# Maximum congruent sublimation flux of ammonium fluorosilicate

Ammonium fluorosilicate leaves a surface through the reversible dissociation

$$(\mathrm{NH_4})_2\mathrm{SiF_6(s)} \rightleftharpoons \mathrm{SiF_4}+2\,\mathrm{NH_3}+2\,\mathrm{HF}.$$

A model with three surface populations and one reaction gives the largest steady flux of salt into vacuum. The salt is held at $T=$ 373.15 K, as in a thermal removal step.

## Conventions and premises

The index $i$ stands for S (SiF₄), N (NH₃) or H (HF), with stoichiometric numbers $\nu_S=1$ and $\nu_N=\nu_H=2$. The salt flux $J$ counts moles of formula units per area and time. Congruent sublimation means that product $i$ leaves with flux $\nu_i J$, so the solid keeps its composition.

The gases are ideal and the solid has activity one. The equilibrium constant is written with pressures that are not divided by a standard pressure:

$$K=p_S\,p_N^2\,p_H^2 .$$

It therefore has the unit of pressure to the fifth power.

A gas at pressure $p_i$ has number density $p_i/(k_BT)$. Averaging the velocity towards the surface over the Maxwell distribution gives the molar arrival flux

$$a_i p_i,\qquad a_i=\frac{1}{\sqrt{2\pi M_iRT}},$$

where $M_i$ is the molar mass. Every arriving molecule is taken to stick, which is the premise of unit evaporation coefficients.

## The model

Each product has a dilute surface population $n_i$ in moles per area, which desorbs at the rate $k_in_i$. The salt feeds the populations at a constant rate $r_f$, and the reverse reaction follows mass action:

$$\frac{dn_i}{dt}=\nu_i\left(r_f-r_b\,n_Sn_N^2n_H^2\right)-k_in_i+a_ip_i .$$

**Step 1: equilibrium fixes the reverse rate.** In equilibrium with the gas, adsorption balances desorption, so $n_i=a_ip_i/k_i$. The reaction also balances, which gives

$$\frac{r_f}{r_b}=K_s=K\,\frac{a_S}{k_S}\left(\frac{a_N}{k_N}\right)^2\left(\frac{a_H}{k_H}\right)^2 .$$

**Step 2: vacuum fixes the populations.** With $p_i=0$, the steady state requires $k_in_i=\nu_iJ$. Hence

$$n_S=\frac{J}{k_S},\qquad n_N=\frac{2J}{k_N},\qquad n_H=\frac{2J}{k_H}.$$

**Step 3: the reaction supplies the flux.** Inserting these populations into $J=r_f-r_bn_Sn_N^2n_H^2$ cancels all $k_i$:

$$J=r_f\left[1-\left(\frac{J}{J_{\max}}\right)^5\right],\qquad J_{\max}^5=\frac{K\,a_Sa_N^2a_H^2}{16}.$$

The factor 16 is $2^2\cdot2^2$, from the two products that leave at twice the salt flux. Writing out the $a_i$ gives

$$\boxed{J_{\max}=\frac{(K/16)^{1/5}}{\sqrt{2\pi RT}\,\left(M_SM_N^2M_H^2\right)^{1/10}}}$$

## Why this is the maximum

As $J$ grows from zero, the left side of the equation in step 3 rises and the right side falls, so there is one positive solution. For finite $r_f$ the bracket must be positive, hence $J<J_{\max}$. With $x=J/J_{\max}$, the solution has the closed parametric form

$$\frac{r_f}{J_{\max}}=\frac{x}{1-x^5}.$$

As $r_f\to\infty$, $x\to1$, and the ratio of the shortfall $1-x$ to $J_{\max}/(5r_f)$ tends to one. The boxed flux is thus the limit of fast reversible dissociation.

How fast must the salt feed the surface populations for the flux to come close to its maximum? The plot shows the steady flux into vacuum against $r_f$, both in units of $J_{\max}$, together with the smaller of the two limits $r_f$ and $J_{\max}$. The flux follows $r_f$ when the feed is slow and levels off towards $J_{\max}$ when it is fast; it lies furthest below the limits where they meet, at $r_f=J_{\max}$, with $J/J_{\max}=$ 0.755.

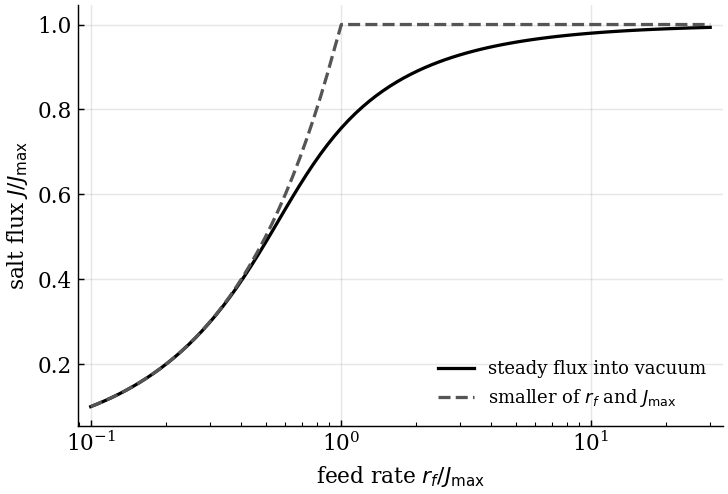

Background gas lowers the flux further. It changes the population balance to $k_in_i=\nu_iJ+a_ip_i$. In the fast limit this gives

$$(J+a_Sp_S)(2J+a_Np_N)^2(2J+a_Hp_H)^2=16J_{\max}^5 .$$

For $J>0$ and any nonzero background pressure, the left side exceeds $16J^5$, so again $J<J_{\max}$.

## Numbers

Let the total equilibrium pressure over the salt in a closed vessel be an assumed $P=$ 0.1 Pa. If all the vapour comes from the salt, the partial pressures are $P/5$, $2P/5$ and $2P/5$. Therefore

$$K=16\left(\frac P5\right)^5,$$

which equals 5.12 × 10⁻⁸ Pa⁵. The flux takes the compact form

$$J_{\max}=\frac{P/5}{\sqrt{2\pi\bar M RT}},\qquad \bar M=\left(M_SM_N^2M_H^2\right)^{1/5}.$$

The molecular masses are 104.08 amu for SiF₄, 17.031 amu for NH₃ and 20.006 amu for HF. They give $\bar M=$ 26.1 g/mol.

The desorption constants in the next table are assumed. The effective pressure is the pressure of a gas that would be in equilibrium with the steady population, $\nu_iJ_{\max}/a_i$. No such gas is present in the vacuum.

| Product | Assumed $k_i$ (1/s) | $n_i$ at $J_{\max}$ (mol/m²) | Effective pressure (Pa) | Closed-vessel pressure (Pa) |
|---|---:|---:|---:|---:|
| SiF₄ | 10⁵ | 8.87 × 10⁻⁹ | 0.0399 | 0.0200 |
| NH₃ | 2 × 10⁴ | 8.87 × 10⁻⁸ | 0.0323 | 0.0400 |
| HF | 10⁴ | 1.77 × 10⁻⁷ | 0.0350 | 0.0400 |

For an assumed site density of 10⁻⁵ mol/m², the three populations together fill 2.7 % of the sites, in keeping with the premise of dilute populations.

The approach to the limit follows from the parametric solution:

| $J/J_{\max}$ | Required $r_f/J_{\max}$ | $J$ (mol m⁻² s⁻¹) |
|---:|---:|---:|
| 0.5 | 0.516 | 4.43 × 10⁻⁴ |
| 0.9 | 2.20 | 7.98 × 10⁻⁴ |
| 0.99 | 20.2 | 8.78 × 10⁻⁴ |

## Comparison with the general statement

Solving the surface equilibrium $n_Sn_N^2n_H^2=K_s$ with the congruent populations of step 2 gives a salt flux of 8.8688 × 10⁻⁴ mol m⁻² s⁻¹. The boxed formula, which contains no desorption constant, gives 8.8688 × 10⁻⁴ mol m⁻² s⁻¹. The model reproduces the general result because the factors $k_i$ in $K_s$ cancel those in the populations.

The closed-vessel pressures cannot be inserted separately into the three flux formulas. They would give an NH₃ to SiF₄ flux ratio of

$$2\sqrt{\frac{M_S}{M_N}},$$

which is 4.94 instead of 2. In the steady vacuum state at $J_{\max}$, the SiF₄ population is higher than in the closed vessel, while the NH₃ and HF populations are lower. The table shows these shifts through the effective pressures, whose product $p_Sp_N^2p_H^2$ is still $K$.

The same comparison gives a second reading of the result. Let $J_i^{\rm eq}=a_ip_i^{\rm eq}$ be the one-way flux of product $i$ in the closed vessel. Then

$$J_{\max}=\left[J_S^{\rm eq}\left(\frac{J_N^{\rm eq}}2\right)^2\left(\frac{J_H^{\rm eq}}2\right)^2\right]^{1/5}.$$

The maximum salt flux is a weighted geometric mean: each equilibrium flux is divided by its stoichiometric number, which also serves as its weight.

## Use in a removal step

Take a flat salt layer with an assumed loading of 10⁻⁴ mol/m². At constant temperature and steady flux $J_{\max}$, its removal takes

$$t=\frac{N_{\rm salt}}{J_{\max}},$$

where $N_{\rm salt}$ is the loading. The model value is 0.113 s. A finite dissociation rate or a background of product gas lengthens this time, since each lowers $J$. At fixed temperature and loading, doubling the assumed $P$ for this salt doubles $J_{\max}$ and halves the removal time. Doubling $K$ for this dissociation at fixed temperature raises $J_{\max}$ by the factor $2^{1/5}$, which is 1.15.